\section{Free evaporation of gallium nitride with hindered nitrogen release}

A gallium nitride film in vacuum loses gallium as atoms and nitrogen as molecules:
\begin{equation}
\mathrm{GaN(s)} \rightleftharpoons \mathrm{Ga(g)} + \tfrac12\,\mathrm{N_2(g)} .
\label{eq:reaction}
\end{equation}
Each species has its own evaporation coefficient. The problem below shows how the two coefficients combine into a single factor on the loss rate.

\subsection{Problem}

A film of model gallium nitride is held at 1200~K in vacuum. No vapour returns to it. Gallium and nitrogen leave congruently, that is, in the atomic ratio 1:1 of the solid. The data are as follows; the entries marked ``assumed'' are parameters of the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status \\ \hline
Standard pressure $p^\circ$ & 10⁵ Pa & given \\
Mass of a Ga atom, $m_{\mathrm{Ga}}$ & 69.723 amu & given \\
Mass of an N$_2$ molecule, $m_{\mathrm{N_2}}$ & 28.014 amu & given \\
Equilibrium constant $K^\circ$ of the reaction & 10⁻⁶ & assumed \\
Evaporation coefficient $\alpha_{\mathrm{Ga}}$ & 0.5 & assumed \\
Evaporation coefficient $\alpha_{\mathrm{N_2}}$ & 10⁻⁹ & assumed \\
Vapour pressure of liquid Ga, $p_{\mathrm{sat}}$ & 0.1 Pa & assumed \\
Ga atoms per volume of film, $n_{\mathrm{Ga}}$ & 4 × 10²² cm$^{-3}$ & assumed \\
Film thickness $d$ & 100 nm & given
\end{tabular}
\end{center}

\begin{enumerate}
\item Derive the factor by which the coefficients multiply the ideal loss rate, and calculate the gallium flux and the time to remove the film.
\item Find the gallium and nitrogen pressures that correspond to the surface activities. Is the surface undersaturated with respect to liquid gallium?
\item Up to which value of $\alpha_{\mathrm{N_2}}$ does it stay undersaturated, with the other data unchanged?
\item To which value must $\alpha_{\mathrm{N_2}}$ fall to make the loss ten times slower?
\end{enumerate}

\subsection{Solution}

\subsubsection{Premises and conventions}

The symbol $p_i$ denotes the pressure of an ideal gas of species $i$ that would be in equilibrium with the surface. It expresses a surface activity; it is not the actual pressure above the film. The solid has unit activity, and the surface activities satisfy the equilibrium of reaction \eqref{eq:reaction}:
\begin{equation}
K = p_{\mathrm{Ga}}\,p_{\mathrm{N_2}}^{1/2},
\qquad K = K^\circ (p^\circ)^{3/2}.
\label{eq:K}
\end{equation}
The coefficient $\alpha_i$ is defined by the flux $J_i$ of particles leaving unit area in unit time,
\begin{equation}
J_i = \frac{\alpha_i\,p_i}{\sqrt{2\pi m_i k_{\mathrm B}T}},
\label{eq:HK}
\end{equation}
and is taken as independent of the surface activities. The ideal loss rate $J_0$ is the gallium flux that the same equations give for $\alpha_{\mathrm{Ga}}=\alpha_{\mathrm{N_2}}=1$.

\subsubsection{Derivation}

One N$_2$ molecule carries two nitrogen atoms, so congruent loss requires
\begin{equation}
J_{\mathrm{N_2}} = \frac{J_{\mathrm{Ga}}}{2} .
\label{eq:congruent}
\end{equation}
Inserting \eqref{eq:HK} for both species and solving for the nitrogen pressure gives
\begin{equation}
p_{\mathrm{N_2}} = \frac{\alpha_{\mathrm{Ga}}}{2\alpha_{\mathrm{N_2}}}
\left(\frac{m_{\mathrm{N_2}}}{m_{\mathrm{Ga}}}\right)^{1/2} p_{\mathrm{Ga}} .
\label{eq:pN}
\end{equation}
The square of \eqref{eq:K} is $K^2=p_{\mathrm{Ga}}^2\,p_{\mathrm{N_2}}$. With \eqref{eq:pN} it contains $p_{\mathrm{Ga}}^3$, and therefore
\begin{equation}
p_{\mathrm{Ga}} = \left(\frac{\alpha_{\mathrm{N_2}}}{\alpha_{\mathrm{Ga}}}\right)^{1/3} p_{\mathrm{Ga},0},
\qquad
p_{\mathrm{Ga},0} = \left[2\left(\frac{m_{\mathrm{Ga}}}{m_{\mathrm{N_2}}}\right)^{1/2}K^2\right]^{1/3}.
\label{eq:pGa}
\end{equation}
Here $p_{\mathrm{Ga},0}$ belongs to the ideal case. The flux \eqref{eq:HK} brings in one more factor $\alpha_{\mathrm{Ga}}$, so that
\begin{equation}
J_{\mathrm{Ga}} = \alpha_{\mathrm{eff}}\,J_0,
\qquad
\alpha_{\mathrm{eff}} = \alpha_{\mathrm{Ga}}^{2/3}\,\alpha_{\mathrm{N_2}}^{1/3},
\qquad
J_0 = \frac{p_{\mathrm{Ga},0}}{\sqrt{2\pi m_{\mathrm{Ga}}k_{\mathrm B}T}} .
\label{eq:result}
\end{equation}

The exponents reflect a shift of the surface activities. When nitrogen release is hindered, $p_{\mathrm{N_2}}$ rises until nitrogen leaves as fast as congruence demands, and the equilibrium \eqref{eq:K} then lowers $p_{\mathrm{Ga}}$. Combining \eqref{eq:pN} and \eqref{eq:pGa} shows that $p_{\mathrm{N_2}}$ exceeds its ideal value by the factor $(\alpha_{\mathrm{Ga}}/\alpha_{\mathrm{N_2}})^{2/3}$, here 6.30 × 10⁵. This rise offsets part of the small coefficient.

\subsubsection{1. Loss rate}

The equilibrium constant in pressure units is
\begin{equation}
K = 31.6\ \mathrm{Pa^{3/2}} .
\end{equation}
Since $K^2$ has the unit $\mathrm{Pa^3}$, the cube root in \eqref{eq:pGa} is a pressure:
\begin{equation}
p_{\mathrm{Ga},0} = 14.7\ \mathrm{Pa}.
\end{equation}
With $m_{\mathrm{Ga}}$ in kilograms and $k_{\mathrm B}T$ in joules, the ideal flux is
\begin{equation}
J_0 = \frac{14.7\ \mathrm{Pa}}
{\sqrt{2\pi\,(1.16 \times 10^{-25}\ \mathrm{kg})\,(1.66 \times 10^{-20}\ \mathrm{J})}}
= 1.34 \times 10^{23}\ \mathrm{m^{-2}\,s^{-1}} .
\end{equation}
The unit follows from $\sqrt{\mathrm{kg\,J}}=\mathrm{kg\,m\,s^{-1}}$ and $\mathrm{Pa}=\mathrm{kg\,m^{-1}\,s^{-2}}$. The effective coefficient and the gallium flux are
\begin{align}
\alpha_{\mathrm{eff}} &= (0.5)^{2/3}\,(10^{-9})^{1/3} = 6.30 \times 10^{-4},\\
J_{\mathrm{Ga}} &= \alpha_{\mathrm{eff}}J_0 = 8.42 \times 10^{19}\ \mathrm{m^{-2}\,s^{-1}} .
\end{align}
Each gallium atom lost removes a film volume $1/n_{\mathrm{Ga}}$. The surface therefore recedes at the speed
\begin{equation}
v = \frac{J_{\mathrm{Ga}}}{n_{\mathrm{Ga}}} = 2.10\ \mathrm{nm\,s^{-1}},
\end{equation}
and the film is gone after
\begin{equation}
t = \frac{d}{v} = \frac{100\ \mathrm{nm}}{2.10\ \mathrm{nm\,s^{-1}}}
= 47.5\ \mathrm{s}.
\end{equation}

\subsubsection{2. State of the surface}

Equations \eqref{eq:pGa} and \eqref{eq:pN} give
\begin{equation}
p_{\mathrm{Ga}} = 0.0185\ \mathrm{Pa},
\qquad
p_{\mathrm{N_2}} = 2.93 \times 10^{6}\ \mathrm{Pa}.
\end{equation}
As a check, \eqref{eq:HK} gives $J_{\mathrm{N_2}}=$ 4.21 × 10¹⁹~m$^{-2}$\,s$^{-1}$, which is half the gallium flux, as \eqref{eq:congruent} requires.

Relative to pure liquid gallium, the gallium activity of the surface is
\begin{equation}
a_{\mathrm{Ga}} = \frac{p_{\mathrm{Ga}}}{p_{\mathrm{sat}}} = 0.185 .
\end{equation}
It is below 1, so the surface is undersaturated and liquid gallium has no driving force to form. Congruent loss is consistent with the data.

The ideal case differs: $p_{\mathrm{Ga},0}$ is larger than $p_{\mathrm{sat}}$. For this model, $J_0$ is thus a formal reference rate, calculated for a surface that is supersaturated with respect to liquid gallium. The ratio in \eqref{eq:result} remains correct as algebra, because $J_0$ is defined by the same equations.

\subsubsection{3. Limit set by liquid gallium}

By \eqref{eq:pGa}, $p_{\mathrm{Ga}}$ increases with $\alpha_{\mathrm{N_2}}$. Setting $p_{\mathrm{Ga}}=p_{\mathrm{sat}}$ gives the limiting coefficient
\begin{equation}
\alpha_{\mathrm{N_2}}^{*}
= \alpha_{\mathrm{Ga}}\left(\frac{p_{\mathrm{sat}}}{p_{\mathrm{Ga},0}}\right)^3
= 1.58 \times 10^{-7} .
\end{equation}
For $\alpha_{\mathrm{N_2}}<\alpha_{\mathrm{N_2}}^{*}$ the congruently evaporating surface is undersaturated. Above this value it is supersaturated, and the formation of liquid gallium would break the premise of congruent loss. In this model, hindered nitrogen release is what permits congruent evaporation without a liquid phase.

How does the nitrogen coefficient decide whether the surface is undersaturated with respect to liquid gallium? The figure shows the gallium activity $a_{\mathrm{Ga}}=p_{\mathrm{Ga}}/p_{\mathrm{sat}}$ calculated for congruent loss as a function of $\alpha_{\mathrm{N_2}}$, with $\alpha_{\mathrm{Ga}}=0.5$, $T=1200$~K and the other data held fixed. The activity rises with $\alpha_{\mathrm{N_2}}$ and reaches 1, the value for liquid gallium, at $\alpha_{\mathrm{N_2}}^{*}$; only the part of the curve to the left of this point is undersaturated.

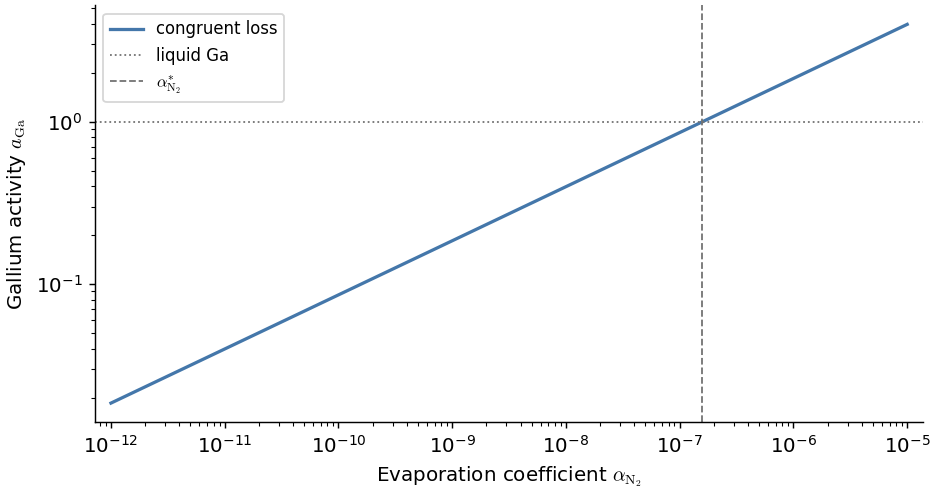

\subsubsection{4. Slowing the loss tenfold}

At fixed $\alpha_{\mathrm{Ga}}$ and temperature, $J_{\mathrm{Ga}}\propto\alpha_{\mathrm{N_2}}^{1/3}$. A tenfold reduction of the flux needs a reduction of $\alpha_{\mathrm{N_2}}$ by the cube of ten:
\begin{equation}
\alpha_{\mathrm{N_2}}' = \frac{\alpha_{\mathrm{N_2}}}{10^3} = 1.00 \times 10^{-12} .
\end{equation}
The gallium pressure falls by the same factor of ten as the flux, so the surface stays undersaturated.

\subsection{Result}

For congruent free evaporation under the stated premises, $\alpha_{\mathrm{eff}}=\alpha_{\mathrm{Ga}}^{2/3}\alpha_{\mathrm{N_2}}^{1/3}$. The model film loses 2.10~nm\,s$^{-1}$ and lasts 47.5~s.